\section*{Current spreading in a stripe cell of a 100 V silicon MOSFET}

The specific resistance of a drift layer is its resistance multiplied by the full cell area. For a stripe of length $Z$ and pitch $p$ this area is $pZ$. Electrons enter the layer through a centred strip of width $a\le p$ at depth $z=0$ and leave at $z=t$. The model rests on three premises:
\begin{itemize}
\item The resistivity $\rho$ is uniform.
\item The conducting region widens on both sides at 45$^\circ$ to the vertical until it fills the pitch.
\item Each lamina of thickness $dz$ and conducting width $w(z)$ adds the series resistance $\rho\,dz/(Zw)$.
\end{itemize}
Since $\tan 45^\circ=1$, each edge moves outward by $z$, so $w=a+2z$ in the spreading region.

\subsection*{Smallest model: two elements in series}

Take $p=2a$ and $t=2a$. The current fills the pitch at $z=a/2$. Above this depth lies a trapezoid, and below it a rectangle of width $2a$ and height $3a/2$. Their resistances are
\begin{equation}
R_1=\frac{\rho}{Z}\int_0^{a/2}\frac{dz}{a+2z}=\frac{\rho}{2Z}\ln 2,
\qquad
R_2=\frac{\rho}{Z}\,\frac{3a/2}{2a}=\frac{3\rho}{4Z}.
\end{equation}
Multiplying the sum by the cell area $2aZ$ gives
\begin{equation}
R_{\mathrm{sp}}=\rho a\left(\ln 2+\frac32\right).
\label{eq:small}
\end{equation}

\subsection*{Numbers}

Let $a=$ 4 µm, so that $p=t=$ 8 µm. The model layer has an assumed density of fully ionised donors $N=$ 3 × 10¹⁵ cm$^{-3}$ and an assumed electron mobility $\mu=$ 1350 cm$^2$/(V s). With conduction by electrons alone,
\begin{equation}
\rho=\frac{1}{qN\mu},
\end{equation}
which gives $\rho=$ 1.54 $\Omega$ cm.

The thickness can be checked against the blocking voltage. For a planar one-sided junction with a total potential drop $V$ across the depleted layer, the depletion width is
\begin{equation}
W=\sqrt{\frac{2\varepsilon_r\varepsilon_0V}{qN}}.
\end{equation}
With $V=$ 100 V and the compiled value $\varepsilon_r=$ 11.7 for silicon at 300 K (Ioffe Institute), $W=$ 6.57 µm, which fits within $t$.

In the conducting state, the two elements contribute as follows.

\begin{center}
\begin{tabular}{lc}
Element & Specific resistance (m$\Omega$ cm$^2$)\\
\hline
Trapezoid & 0.427\\
Rectangle & 0.925\\
Sum & 1.35
\end{tabular}
\end{center}

\subsection*{Comparison with the general statement}

For any $p\ge a$ and $t\ge(p-a)/2$, the current fills the pitch at $z=(p-a)/2$. The same series sum, multiplied by $pZ$, is
\begin{equation}
R_{\mathrm{sp}}=\rho p\left[\int_0^{(p-a)/2}\frac{dz}{a+2z}
+\frac{t-(p-a)/2}{p}\right],
\end{equation}
and the integral equals $\tfrac12\ln(p/a)$. Hence
\begin{equation}
R_{\mathrm{sp}}=\rho\left[\frac p2\ln\frac pa+t-\frac{p-a}{2}\right].
\label{eq:general}
\end{equation}
Setting $p=t=2a$ turns the bracket into $a\ln2+2a-a/2$, which reproduces \eqref{eq:small}.

Current entering over the full pitch, $a=p$, gives $R_{\mathrm{sp}}=\rho t$. The spreading penalty relative to this value is
\begin{equation}
R_{\mathrm{sp}}-\rho t
=\rho\int_0^{(p-a)/2}\left(\frac{p}{a+2z}-1\right)dz .
\end{equation}
For $a<p$ the integrand is positive below the upper limit, so the penalty is positive. In the numerical cell it is 0.119 m$\Omega$ cm$^2$, and $R_{\mathrm{sp}}$ is 1.10 times $\rho t$.

At fixed $p$, $t$ and $\rho$,
\begin{equation}
\frac{\partial R_{\mathrm{sp}}}{\partial a}=-\frac{\rho(p-a)}{2a}.
\end{equation}
Widening the entry strip therefore lowers the drift-layer resistance as long as $a<p$, and the gain per unit of added width falls to zero at $a=p$.

The specific resistance drops steeply while the entry strip is narrow, then flattens and meets $\rho t$ at $a=p$. The curve shows \eqref{eq:general} against $a$, with $p=t=$ 8 µm and $\rho=$ 1.54 $\Omega$ cm held fixed. The vertical line marks the numerical cell, $a=$ 4 µm, where the remaining distance to the horizontal line is the spreading penalty.

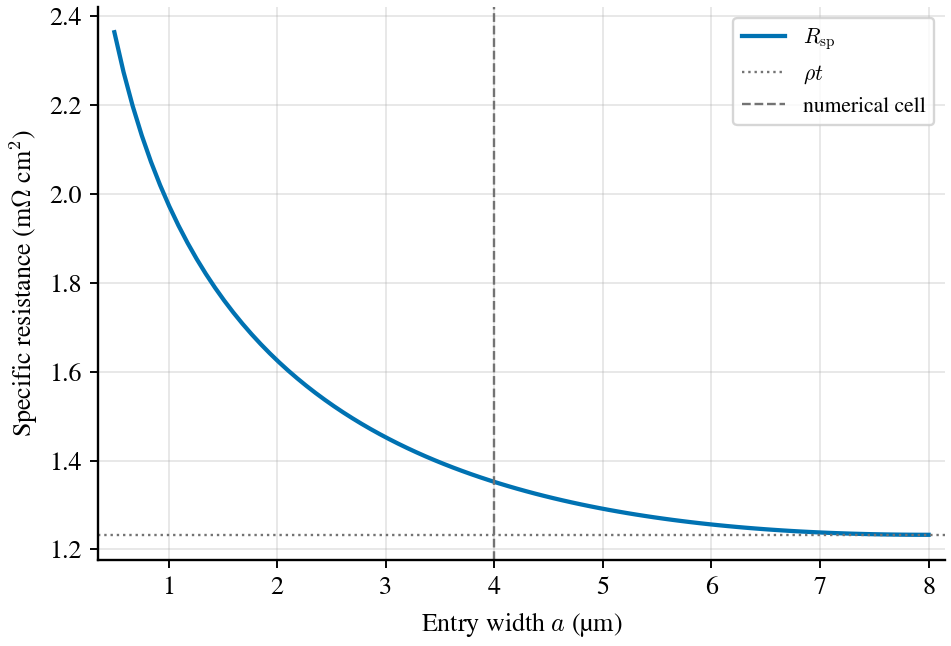

